# Why does dispersive hydrogen give stretched-exponential defect kinetics?

**Question**

I am modelling defect relaxation in a hydrogenated silicon nitride film at 450 K. Hydrogen moves through an exponential trap tail of width $kT_0$, with $T<T_0$. I have read that its diffusivity then falls as $t^{b-1}$ with $b=T/T_0$, and that a defect reaction limited by this motion,

$$\frac{dN}{dt}=-C\,t^{b-1}N,$$

gives

$$N=N_0\exp\!\left[-(t/\tau)^b\right],\qquad \tau=(b/C)^{1/b}.$$

How does this follow from the trap tail? I would like to see two derivations that do not lean on each other, and to know what each of them assumes.

---

**Answer**

Both derivations start from the same model and then part ways. The first balances trap occupations and solves a rate equation. The second counts the lattice sites that random walkers visit, and uses neither a diffusivity nor a rate equation.

## The model

Hydrogen hops between neighbouring sites of a simple cubic lattice with spacing $a$, each of the six directions being equally likely. A site has depth $E\ge 0$ below the transport level, drawn from

$$g(E)=\frac{1}{kT_0}e^{-E/kT_0}.$$

An atom leaves it at the rate $r(E)=\nu e^{-E/kT}$, so $\nu$ is the escape rate at $E=0$. Each hop leads to a freshly drawn depth. At $t=0$ the atoms are spread over the sites with the distribution $g$, whatever the depth.

The hydrogen density is $c$, or $f=ca^3$ atoms per site. A defect disappears when the first hydrogen atom reaches it, and the reaction does not run backwards. Defects are so dilute that $c$ stays constant.

With $u=e^{-E/kT}$ the average over depths becomes

$$\int_0^\infty g(E)\,(\dots)\,dE=\int_0^1 b\,u^{b-1}(\dots)\,du,\qquad b=\frac{T}{T_0},$$

and $r=\nu u$. Here $0<b<1$.

## Derivation 1: trap balance and a rate equation

**Hop rate.** Let $p(E,t)$ be the probability density that an atom sits at depth $E$, and let $J(t)=\int r\,p\,dE$ be the mean hop rate per atom. Then

$$\frac{\partial p}{\partial t}=-r\,p+g\,J .$$

With $p(E,0)=g(E)$ the solution is

$$p(E,t)=g(E)\left[e^{-rt}+\int_0^t J(t')\,e^{-r(t-t')}dt'\right].$$

Integrate over $E$. Since the total probability is 1,

$$1=\Psi(t)+\int_0^t J(t')\,\Psi(t-t')\,dt',\qquad \Psi(t)=\int_0^1 b\,u^{b-1}e^{-\nu ut}du .$$

For $\nu t\gg1$ the upper limit of the $u$ integral can be moved to infinity, which gives

$$\Psi(t)\to\Gamma(1+b)\,(\nu t)^{-b}.$$

The free-standing $\Psi(t)$ therefore vanishes at long times. Using the power law for all lags in the convolution changes the kernel by a part with finite area $b/[(1-b)\nu]$, concentrated at lags of order $1/\nu$. Its contribution is proportional to $J(t)/\nu$, which vanishes for the solution found below. To leading order, then,

$$\Gamma(1+b)\,\nu^{-b}\int_0^t\frac{J(t')}{(t-t')^{b}}\,dt'=1 .$$

This is Abel's equation. Write it at time $w$, multiply by $(t-w)^{b-1}$ and integrate over $w$ from 0 to $t$. After the order of integration is exchanged, the inner integral is

$$\int_{t'}^{t}(w-t')^{-b}(t-w)^{b-1}dw=\frac{\pi}{\sin\pi b},$$

independent of $t'$. The right side becomes $t^b/b$. Differentiation then gives

$$J(t)=A\,t^{b-1},\qquad A=\frac{\sin\pi b}{\pi\,\Gamma(1+b)}\,\nu^b .$$

**Diffusivity.** Hop directions are independent, so the mean square displacement grows at the rate $a^2J$. In three dimensions this rate is $6D$, hence

$$D(t)=\frac{a^2}{6}J(t)=\frac{a^2A}{6}\,t^{b-1}.$$

**Capture.** Treat a defect as an absorbing sphere of radius $R$, and let the hydrogen profile obey $\partial\rho/\partial t=D(t)\nabla^2\rho$. In the new clock $\theta=\int_0^tD\,dt'$ this is ordinary diffusion with unit diffusivity. The solution with $\rho(R)=0$ and $\rho=c$ far away, starting from a uniform density, is

$$\rho=c\left[1-\frac{R}{r}\,\mathrm{erfc}\frac{r-R}{2\sqrt\theta}\right],$$

where $r$ is now the distance from the defect. The arrival rate at the sphere is

$$4\pi R^2D\left.\frac{\partial\rho}{\partial r}\right|_{R}=4\pi RcD(t)\left[1+\frac{R}{\sqrt{\pi\theta}}\right].$$

Since $\theta\propto t^b$ grows without bound, the bracket tends to 1. Taking the arrival rate as the probability per unit time that a surviving defect is removed,

$$\frac{dN}{dt}=-C\,t^{b-1}N,\qquad C=\frac{2\pi}{3}\,R\,a^2c\,A .$$

**Integration.** Separate the variables. Because $b>0$, the integral converges at $t=0$:

$$\ln\frac{N}{N_0}=-C\int_0^t t'^{\,b-1}dt'=-\frac{C}{b}\,t^b .$$

Setting the right side equal to $-(t/\tau)^b$ gives $\tau=(b/C)^{1/b}$, and therefore

$$N=N_0\exp\!\left[-(t/\tau)^b\right].$$

## Derivation 2: counting visited sites

**Survival of one defect.** Put the defect on a lattice site. Let the initial number of hydrogen atoms on every other site be Poisson distributed with mean $f$, and let the atoms walk independently. If an atom starting at site $x$ reaches the defect by time $t$ with probability $P_x$, the chance that no atom from $x$ arrives is

$$\sum_{m=0}^\infty e^{-f}\frac{f^m}{m!}(1-P_x)^m=e^{-fP_x}.$$

Multiply over all sites. By translation symmetry, $\sum_{x\ne0}P_x$ is the mean number of distinct sites, other than its start, that one walker visits by time $t$. With $S(t)$ counting the start as well,

$$\frac{N}{N_0}=\exp\{-f\,[S(t)-1]\}.$$

**Distinct sites per hop.** Read a path of $k$ hops backwards. The probability that its last site is new equals the probability that a walk does not return to its start within $k$ hops. For large $k$ this tends to the escape probability $q$, so a walk of $n$ hops visits $qn$ distinct sites to leading order.

The mean number of visits to the start, counting the initial one, is $G=1/q$. To find it, let an auxiliary walker hop at unit rate. Its three coordinates are independent, and each is at its starting value at time $w$ with probability $e^{-w/3}I_0(w/3)$, where $I_0$ is the modified Bessel function. Each visit lasts one time unit on average, so

$$G=\int_0^\infty\left[e^{-w/3}I_0(w/3)\right]^3dw .$$

This integral has the closed form

$$G=\frac{\sqrt6}{32\pi^3}\,\Gamma\!\left(\tfrac1{24}\right)\Gamma\!\left(\tfrac5{24}\right)\Gamma\!\left(\tfrac7{24}\right)\Gamma\!\left(\tfrac{11}{24}\right),$$

which gives $q$ = 0.6595.

**Hops by time $t$.** The waiting times are independent, with the Laplace transform

$$\hat\psi(s)=\int_0^1b\,u^{b-1}\frac{\nu u}{s+\nu u}\,du .$$

Substitute $u=(s/\nu)v$ in the difference from 1:

$$1-\hat\psi(s)=b\left(\frac{s}{\nu}\right)^b\int_0^{\nu/s}\frac{v^{b-1}}{1+v}\,dv\;\to\;\frac{\pi b}{\sin\pi b}\left(\frac{s}{\nu}\right)^b\qquad(s\to0).$$

The mean hop count $\bar n(t)$ is the sum over $n\ge1$ of the probabilities that the $n$th hop has occurred by time $t$. Its transform is a geometric series,

$$\frac1s\sum_{n=1}^{\infty}\hat\psi^n=\frac{\hat\psi}{s(1-\hat\psi)}\to\frac{\sin\pi b}{\pi b}\,\frac{\nu^b}{s^{1+b}} .$$

Since $\bar n(t)$ never decreases, Karamata's Tauberian theorem carries this limit over to long times:

$$\bar n(t)\to\frac{\sin\pi b}{\pi b\,\Gamma(1+b)}\,(\nu t)^b .$$

**Result.** Waiting times are independent of the path, so $S(t)\to q\,\bar n(t)$ to leading order. Hence

$$\frac{N}{N_0}\to\exp\!\left[-(t/\tau)^b\right],\qquad \tau=\frac1\nu\left[\frac{\pi b\,\Gamma(1+b)}{fq\sin\pi b}\right]^{1/b}.$$

The limit is $f\to0$ at fixed $t/\tau$: then $\nu\tau\to\infty$, the hop count at fixed $t/\tau$ grows without bound, and the relative corrections to the exponent vanish. Differentiating the result gives back $dN/dt=-Ct^{b-1}N$ with

$$C=\frac{b}{\tau^b}=fq\,\frac{\sin\pi b}{\pi\,\Gamma(1+b)}\,\nu^b .$$

## Comparing the two, with numbers

The two expressions for $C$ agree when the capture radius in the first derivation is $R=3qa/(2\pi)$. The lattice calculation thus fixes the radius that the continuum calculation leaves free.

For a model nitride film at 450 K, take these assumed parameters: $T_0$ = 750 K, $\nu$ = 10⁴ s⁻¹, $a$ = 0.3 nm and $f$ = 10⁻⁴. They give $b$ = 0.60, $R$ = 0.0945 nm and $\tau$ = 2410 s. At $t=\tau$ the exponent is $-1$, so an atom has made $1/(fq)$ = 1.52 × 10⁴ hops on average. The leading-order laws give:

| $t$ (s) | $D$ (cm²/s) | $N/N_0$ |
|---:|---:|---:|
| 100 | 2.02 × 10⁻¹⁵ | 0.862 |
| 1000 | 8.05 × 10⁻¹⁶ | 0.554 |
| 10000 | 3.21 × 10⁻¹⁶ | 0.0954 |

These values belong to the model and its assumed parameters.

The stretched exponential lies below the simple one before $t=\tau$ and above it afterwards, so defect loss starts earlier but leaves a longer tail. The figure shows the leading-order $N/N_0$ against $t/\tau$ at fixed $b$ = 0.60, with a simple exponential of the same $\tau$ for comparison.

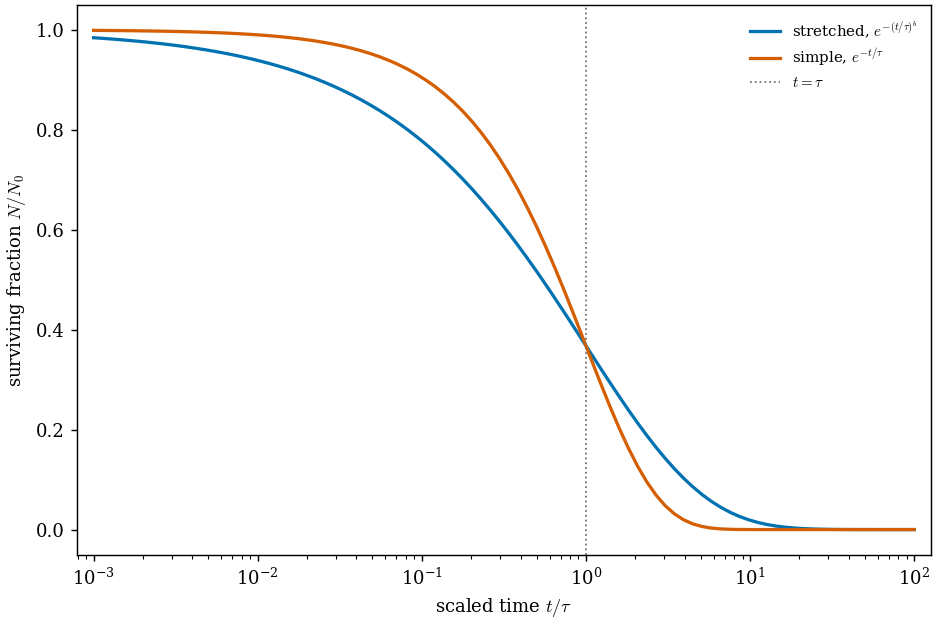

## What each route assumes

**Both routes** use:

- an exponential distribution of depths with $0<T/T_0<1$, at constant temperature;
- a fresh, independent depth after every hop;
- hydrogen spread over the sites with distribution $g$ at $t=0$, which sets the origin of time;
- a constant hydrogen density, removal of a defect at first arrival, and no reverse reaction;
- long times, $\nu t\gg1$.

**Derivation 1** further assumes that:

- the hydrogen profile around a defect obeys a local diffusion equation with the same $D(t)$ everywhere;
- a defect acts as an absorbing sphere of given radius $R$;
- the mean arrival rate is the removal probability per unit time of each surviving defect.

**Derivation 2** replaces these three premises by others:

- hydrogen atoms walk independently, with Poisson-distributed initial numbers on the sites;
- a defect occupies one site of a simple cubic lattice, with no hydrogen on it at $t=0$;
- $f\to0$ at fixed $t/\tau$, so that the leading-order site count determines the exponent.